Catenary as an isoperimetric problem: response of a sense wire

Result. A flexible, inextensible wire of length L and uniform mass per length λ hangs in uniform gravity g between level supports at x = ±d/2, y = 0, with y upward and L > d. Its shape of least potential energy is

y = a[cosh(x/a) − cosh u], a = T₀/(λg), u = d/(2a), (1)

where T₀ is the tension at the lowest point. Length, sag and tension are

L = 2a sinh u, s = a(cosh u − 1), T = T₀ + λg(y + s). (2)

Proof. The energy is U = λg∫y√(1 + y′²) dx. Fixing L = ∫√(1 + y′²) dx with a multiplier −λgh gives the integrand λg(y − h)√(1 + y′²). It lacks x, so by the Beltrami identity (y − h)/√(1 + y′²) is a constant, a. For a > 0 the solution through the supports is curve (1). The signed arc length from the lowest point is σ = a sinh(x/a), so L/d = (sinh u)/u. This rises monotonically from 1 without bound and thus fixes u.

The horizontal force T₀ is constant, and the vertical force T₀y′ carries the weight λgσ. Since y′ = σ/a, T₀ = λga and T = T₀ cosh(x/a), which completes (2).

Describe any competing curve by its inclination φ at arc length σ from its midpoint, keeping the catenary's T₀. Integration by parts and the Cauchy–Schwarz inequality give

U − T₀d = −∫(T₀ cos φ + λgσ sin φ) dσ ≥ −∫√(T₀² + (λgσ)²) dσ.

Equality requires tan φ = σ/a, so the catenary is the minimum.

Question. A model tungsten sense wire spans d = 2 m in a wire chamber at T₀ = T₁ = 0.4 N, with g = 9.81 m/s² and an assumed λ = 6.0 × 10⁻⁶ kg/m. Its sag is 73.6 μm. How does the sag respond if the wire is restrung with T₀, d or λ larger by 10%, the other two unchanged? How does it respond if the wire is warmed by Δθ = 20 K between fixed clamps?

For warming, let the wire stretch uniformly, with (1) and (2) holding at its current length:

L/L₁ = 1 + αΔθ + (T₀ − T₁)/(EA), (3)

where L₁ is the initial length. Assume a cross-section A of diameter 20 μm and a cubic crystal axis along the wire. The compiled values C₁₁ = 522.39 GPa and C₁₂ = 204.37 GPa (Blaschke) give Young's modulus E = C₁₁ − 2C₁₂²/(C₁₁ + C₁₂) = 407 GPa. The compiled expansion coefficient, taken as constant, is α = 4.5 ppm/K (Kaye and Laby).

Reasoning. For u ≪ 1, the moment of each half's weight about its support, (λgd/2)(d/4), balances T₀s. Hence s ≈ λgd²/(8T₀), and to first order

δs/s ≈ δλ/λ + 2δd/d − δT₀/T₀.

Tightening lifts the wire; added mass or span lowers it. Clamps nearly fix L, so thermal expansion replaces elastic strain: δT₀ ≈ −EAαΔθ, and the sag grows by the fraction EAαΔθ/T₁.

Calculation. Restringing is evaluated with (1) and (2). On warming, the mass m = λL is conserved, so T₀ = mg/(2 sinh u) and L = d(sinh u)/u; then (3) is solved for u. The model gives:

Change | Reasoned δs/s | Calculated δs/s | New sag
Tension raised | -10.00% | -9.09% | 66.9 μm
Span raised | +20.00% | +21.00% | 89.0 μm
Mass per length raised | +10.00% | +10.00% | 80.9 μm
Wire warmed | +2.88% | +2.97% | 75.8 μm

For u ≪ 1, L ≈ d(1 + u²/6), s ≈ du/4 and T₀ ∝ 1/u, so linearising (3) gives

δs/s ≈ αΔθ/[T₁/(EA) + u²/3].

The elastic term, 0.00312, dominates the geometric term, 7.22 × 10⁻⁹, which justifies treating L as fixed in the reasoning. Without elasticity (E → ∞), the expansion goes into slack, and (3) gives a sag of 11.6 mm for the same warming.

The plot below shows the sag against the warming Δθ for d = 2 m and T₁ = 0.4 N, with the model extrapolated to large Δθ at constant α and E. For modest warming the solution of (3) follows the first-order reasoning and lies far below the sag without elasticity. Near Δθ = T₁/(EAα) = 690 K the expansion has used up the initial elastic strain, so further expansion goes into slack and the sag rises steeply towards the inextensible curve.

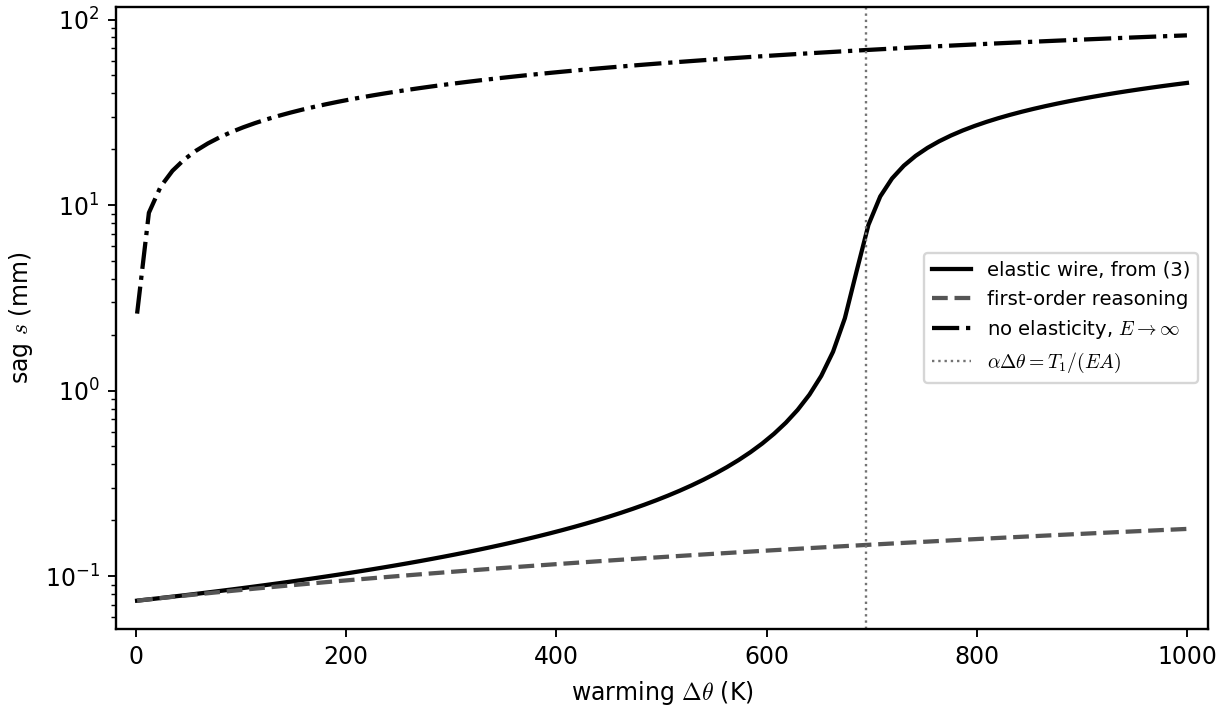

